# Appendix: Spin–orbit corrections to the hyperfine tensor of a p-type centre

An unpaired spin in a $p_z$ orbital has an axial dipolar hyperfine tensor. Spin–orbit coupling admixes $p_x$ and $p_y$, which shifts both the $g$ tensor and the hyperfine tensor. To first order in the coupling, the hyperfine shift is fixed by the $g$ shift and by the dipolar constant $P$.

## 1. Premises and conventions

The operators $\mathbf L$, $\mathbf S$ and $\mathbf I$ are dimensionless, with $S=1/2$. The nucleus lies at the origin and has magnetic moment $g_N\mu_N\mathbf I$. The electron has spin moment $-g_e\mu_B\mathbf S$ and orbital moment $-\mu_B\mathbf L$. The free-electron factor is given its Dirac value, $g_e=2$.

The following premises define the model.

1. The orbital space consists of $|x\rangle,|y\rangle,|z\rangle$, where $|a\rangle=\sqrt3\,n_a f(r)$ and $\mathbf n=\mathbf r/r$. All three share the radial function $f$. Angular integrals are averages over the sphere, so that $3\langle n_an_b\rangle_\Omega=\delta_{ab}$.
2. The ground orbital is $|z\rangle$. The orbitals $|x\rangle$ and $|y\rangle$ are degenerate and lie at an energy $\Delta>0$ above it.
3. Spin–orbit coupling is $H_{SO}=\lambda\,\mathbf L\cdot\mathbf S$, with $|\lambda|\ll\Delta$.
4. An isotropic coupling $a\,\mathbf S\cdot\mathbf I$, the same in all three orbitals and diagonal in them, represents the contact interaction.
5. In the effective Hamiltonian, terms linear in the field $\mathbf B$ or in $\mathbf I$ are retained, up to first order in $\lambda/\Delta$.

The Zeeman Hamiltonian is $H_Z=\mu_B\mathbf B\cdot(\mathbf L+g_e\mathbf S)$. The magnetic hyperfine Hamiltonian is

$$
H_{hf}=\frac{\mu_0}{4\pi}g_e\mu_Bg_N\mu_N\left[\frac{2}{g_e}\frac{\mathbf L\cdot\mathbf I}{r^3}+\frac{3(\mathbf S\cdot\mathbf n)(\mathbf I\cdot\mathbf n)-\mathbf S\cdot\mathbf I}{r^3}\right]+a\,\mathbf S\cdot\mathbf I .
$$

The first term is the coupling of the nucleus to the orbital current. The second is the energy of two point dipoles; its sign follows from the negative sign of the electron's spin moment. Since $f$ is common to all three orbitals, every matrix element contains the same radial average $\langle r^{-3}\rangle$. Define

$$
P=\frac{\mu_0}{4\pi}g_e\mu_Bg_N\mu_N\langle r^{-3}\rangle .
$$

With $g_e=2$, the Hamiltonian within the three orbitals becomes

$$
H_{hf}=P\sum_k\Big(L_k+\sum_jT_{jk}S_j\Big)I_k+a\,\mathbf S\cdot\mathbf I,
\qquad T_{jk}=3n_jn_k-\delta_{jk}. \tag{1}
$$

## 2. Matrix elements

**Angular momentum.** Acting with $\mathbf L=-i\,\mathbf r\times\nabla$ on the functions $x,y,z$ gives

$$
\langle a|L_k|b\rangle=-i\,\epsilon_{kab}. \tag{2}
$$

The elements that connect the ground orbital to the excited ones are therefore

$$
\langle z|L_x|y\rangle=i,\qquad \langle z|L_y|x\rangle=-i .
$$

The reversed elements have the opposite sign. Every diagonal element vanishes, and $L_z|z\rangle=0$.

**Dipolar tensor.** The average $\langle n_an_bn_jn_k\rangle_\Omega$ is isotropic and symmetric under all exchanges of its indices. It must therefore have the form

$$
\langle n_an_bn_jn_k\rangle_\Omega=C(\delta_{ab}\delta_{jk}+\delta_{aj}\delta_{bk}+\delta_{ak}\delta_{bj}).
$$

Setting $a=b$ and $j=k$ and summing over both gives $1=C(9+3+3)$, hence $C=1/15$. With the factor 3 from the orbital normalisation and the factor 3 in $T_{jk}$,

$$
\langle a|T_{jk}|b\rangle=\frac35(\delta_{aj}\delta_{bk}+\delta_{ak}\delta_{bj})-\frac25\delta_{jk}\delta_{ab}. \tag{3}
$$

In the ground orbital this gives

$$
\langle z|T_{zz}|z\rangle=\frac45,\qquad
\langle z|T_{xx}|z\rangle=\langle z|T_{yy}|z\rangle=-\frac25 .
$$

The elements between ground and excited orbitals are

$$
\langle y|T_{yz}|z\rangle=\langle y|T_{zy}|z\rangle=\frac35,\qquad
\langle x|T_{xz}|z\rangle=\langle x|T_{zx}|z\rangle=\frac35 .
$$

All other elements of $T_{jk}$ between $|z\rangle$ and $|x\rangle$ or $|y\rangle$ vanish.

## 3. Effective Hamiltonian

Let $V=H_{SO}+H_Z+H_{hf}$. Degenerate perturbation theory to second order gives an operator on the spins alone:

$$
H_{\rm eff}=\langle z|V|z\rangle-\frac1\Delta\sum_{n=x,y}\langle z|V|n\rangle\langle n|V|z\rangle . \tag{4}
$$

The matrix elements in (4) are taken over orbitals and remain spin operators, so their order matters. Because $\langle z|\mathbf L|z\rangle=0$, the first term contains no spin–orbit energy. It supplies $g_e\mu_B\mathbf B\cdot\mathbf S$ and the uncorrected hyperfine tensor

$$
A^{(0)}_\parallel=a+\frac45P,\qquad A^{(0)}_\perp=a-\frac25P .
$$

The terms of first order in $\lambda$ are the products in which $H_{SO}$ occurs once and $H_Z$ or $H_{hf}$ occurs once. The operators $g_e\mu_B\mathbf B\cdot\mathbf S$ and $a\,\mathbf S\cdot\mathbf I$ are diagonal in the orbitals and drop out of these products. Three cross terms remain: with the orbital Zeeman energy, with the orbital hyperfine term, and with the dipolar term.

### The g shift

For the orbital Zeeman energy, the two orderings of the product in (4) contribute equally:

$$
-\frac{2\lambda\mu_B}{\Delta}\sum_{i,k}\sum_{n=x,y}\langle z|L_i|n\rangle\langle n|L_k|z\rangle S_iB_k .
$$

By (2), the sum over $n$ equals 1 for $i=k=x$ and for $i=k=y$, and vanishes otherwise. The result is $-(2\lambda/\Delta)\mu_B(S_xB_x+S_yB_y)$. Therefore

$$
g_\parallel=g_e,\qquad
\delta g\equiv g_\perp-g_e=-\frac{2\lambda}{\Delta}. \tag{5}
$$

### The orbital hyperfine term

The operator $P\,\mathbf L\cdot\mathbf I$ follows from $\mu_B\mathbf L\cdot\mathbf B$ on replacing $\mu_B\mathbf B$ by $P\mathbf I$. The same replacement in the result for the orbital Zeeman energy gives

$$
H^{(L)}=P\,\delta g\,(S_xI_x+S_yI_y). \tag{6}
$$

### The dipolar cross term

In real orbitals $T_{jk}$ is symmetric and $L_i$ is antisymmetric:

$$
\langle z|T_{jk}|n\rangle=\langle n|T_{jk}|z\rangle,\qquad
\langle n|L_i|z\rangle=-\langle z|L_i|n\rangle .
$$

The two orderings in (4) thus enter with opposite signs and combine to a commutator:

$$
H^{(D)}=-\frac{\lambda P}{\Delta}\sum_{n=x,y}\sum_{i,j,k}\langle z|L_i|n\rangle\langle n|T_{jk}|z\rangle\,[S_i,S_j]\,I_k .
$$

For $n=y$, the angular momentum component is $i=x$, and $(j,k)$ is $(y,z)$ or $(z,y)$. With $[S_x,S_y]=iS_z$ and $[S_x,S_z]=-iS_y$,

$$
-\frac{\lambda P}{\Delta}\,(i)\,\frac35\,(iS_zI_z-iS_yI_y)
=\frac{3\lambda P}{5\Delta}(S_zI_z-S_yI_y).
$$

For $n=x$, the angular momentum component is $i=y$, and $(j,k)$ is $(x,z)$ or $(z,x)$. With $[S_y,S_x]=-iS_z$ and $[S_y,S_z]=iS_x$,

$$
-\frac{\lambda P}{\Delta}\,(-i)\,\frac35\,(-iS_zI_z+iS_xI_x)
=\frac{3\lambda P}{5\Delta}(S_zI_z-S_xI_x).
$$

Adding the two and inserting $\lambda/\Delta=-\delta g/2$ from (5) gives

$$
H^{(D)}=P\,\delta g\left[-\frac35S_zI_z+\frac3{10}(S_xI_x+S_yI_y)\right]. \tag{7}
$$

This contribution is traceless, since $-3/5+2\times3/10=0$.

## 4. The corrected hyperfine tensor

The sum of the uncorrected tensor, (6) and (7) is

$$
\boxed{
A_\parallel=a+P\left(\frac45-\frac35\,\delta g\right),\qquad
A_\perp=a+P\left(-\frac25+\frac{13}{10}\,\delta g\right)
} \tag{8}
$$

The coefficient $13/10$ is the sum of 1 from the orbital term and $3/10$ from the dipolar cross term.

The isotropic coupling is one third of the trace:

$$
A_{\rm iso}=\frac{A_\parallel+2A_\perp}{3}=a+\frac23P\,\delta g . \tag{9}
$$

The pseudocontact part of the isotropic coupling is thus $\frac23P\,\delta g$, and that of the full trace is $2P\,\delta g$. It stems entirely from the orbital term (6), because (7) is traceless.

The difference of the principal values does not contain $a$:

$$
A_\parallel-A_\perp=P\left(\frac65-\frac{19}{10}\,\delta g\right).
$$

Given signed principal values and $\delta g$, this relation yields $P$, and (9) then yields $a$.

## 5. A hole in a filled p shell

Consider now five electrons in the three orbitals, with $|z\rangle$ singly occupied. Let $|z\rangle$ lie at an energy $\Delta$ above $|x\rangle$ and $|y\rangle$, and let each electron have the coupling $\zeta\,\mathbf L\cdot\mathbf S$ with $\zeta>0$. Interactions between the electrons are represented by the value of $\Delta$ alone.

Let $O$ be the $6\times6$ matrix of a one-electron operator in the spin orbitals, and let $c_i$ be the electron annihilation operators. Hole creation operators are defined by $b_i^\dagger=\sum_jU_{ij}c_j$, where $U$ acts on the spin index as

$$
U=\begin{pmatrix}0&1\\-1&0\end{pmatrix}.
$$

Since $U$ is real and orthogonal, $c_j=\sum_kU_{kj}b_k^\dagger$. The anticommutation relations then give

$$
\sum_{ij}O_{ij}c_i^\dagger c_j={\rm tr}\,O-\sum_{ij}O_{ij}c_jc_i^\dagger
={\rm tr}\,O+\sum_{kl}\big(-UO^{T}U^{T}\big)_{kl}\,b_k^\dagger b_l . \tag{10}
$$

The hole therefore has the one-particle matrix $-UO^TU^T$. For the spin matrices $US_i^TU^T=-S_i$, and for the orbital matrices $L_i^T=-L_i$ and $T_{jk}^T=T_{jk}$. The operators transform as follows:

| Electron operator | Hole operator |
|---|---|
| $L_k$ | $L_k$ |
| $S_k$ | $S_k$ |
| $T_{jk}S_j$ | $T_{jk}S_j$ |
| $\zeta\,\mathbf L\cdot\mathbf S$ | $-\zeta\,\mathbf L\cdot\mathbf S$ |

Orbital energies change sign, so the hole has its ground state in $|z\rangle$ and its excited states at $\Delta$. The derivation of Sections 3 and 4 then applies with $\lambda=-\zeta$. The $g$ shift is positive,

$$
\delta g=+\frac{2\zeta}{\Delta}, \tag{11}
$$

and (8), written in terms of $\delta g$, keeps its form.

## 6. Numerical illustration: a model hole centre in a nitride layer

The model system is a hole in a nitrogen $p$ shell in the silicon nitride layer of a charge-trap memory cell. It satisfies the premises of Sections 1 and 5, including the degeneracy of $|x\rangle$ and $|y\rangle$. All its parameters are assumed:

| Assumed parameter | Value |
|---|---|
| spin–orbit constant $\zeta$ | 10 meV |
| orbital splitting $\Delta$ | 2 eV |
| radial average $\langle r^{-3}\rangle$ | 20 Å$^{-3}$ |
| nuclear factor $g_N$ | 0.4 |
| contact coupling $a/h$ | 20 MHz |

Equation (11) gives $\delta g=$ 0.0100, and the definition of $P$ gives $P/h=$ 113.1 MHz. Equation (8) then gives the principal values:

| Quantity | Without spin–orbit coupling (MHz) | With spin–orbit coupling (MHz) |
|---|---|---|
| $A_\parallel/h$ | 110.49 | 109.81 |
| $A_\perp/h$ | -25.24 | -23.77 |
| $A_{\rm iso}/h$ | 20.00 | 20.75 |

The pseudocontact part of the isotropic coupling is 0.75 MHz. If $A_{\rm iso}$ were identified with $a$, the contact coupling of this model would be overestimated by that amount.

Direct diagonalisation checks the values. Replace $\mathbf I$ by a fixed unit vector along axis $k$, and measure energies in units of $\Delta$. The six-dimensional hole Hamiltonian is then

$$
\mathcal H_k=|x\rangle\langle x|+|y\rangle\langle y|-\frac{\zeta}{\Delta}\mathbf L\cdot\mathbf S
+\eta\Big(L_k+\sum_jT_{jk}S_j+\frac aP S_k\Big).
$$

For small $\eta$, the lowest two levels are split by $\eta|A_k|/P$. With $\eta=$ 1 × 10⁻⁴, the numerical splittings give $|A_\parallel|/h=$ 109.81 MHz and $|A_\perp|/h=$ 23.78 MHz. Their relative differences from the magnitudes given by (8) are 3 × 10⁻⁵ and 2 × 10⁻⁴, respectively.

The first-order magnitudes from (8) are compared with those from direct diagonalisation as $\zeta$ varies, with $\Delta=$ 2 eV, the same $\eta$ and the other parameters as tabulated. The two agree closely at small $\zeta$ and separate as it grows, where (8) gives too small a value of $|A_\parallel|$. The magnitude $|A_\perp|$ falls to zero and rises again as $A_\perp$ changes sign, which happens at a somewhat larger $\zeta$ in the diagonalisation than in (8).

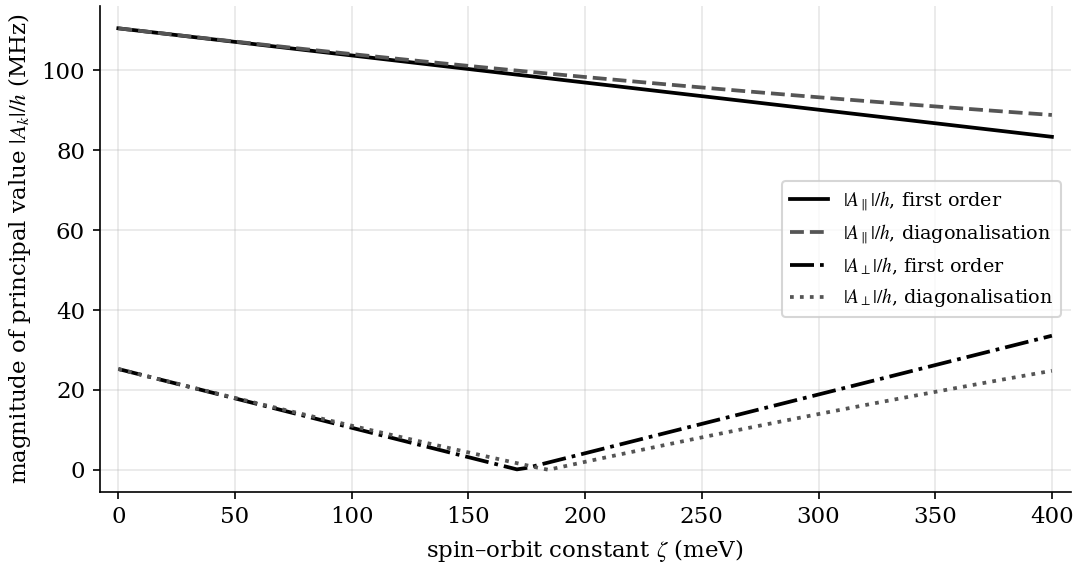

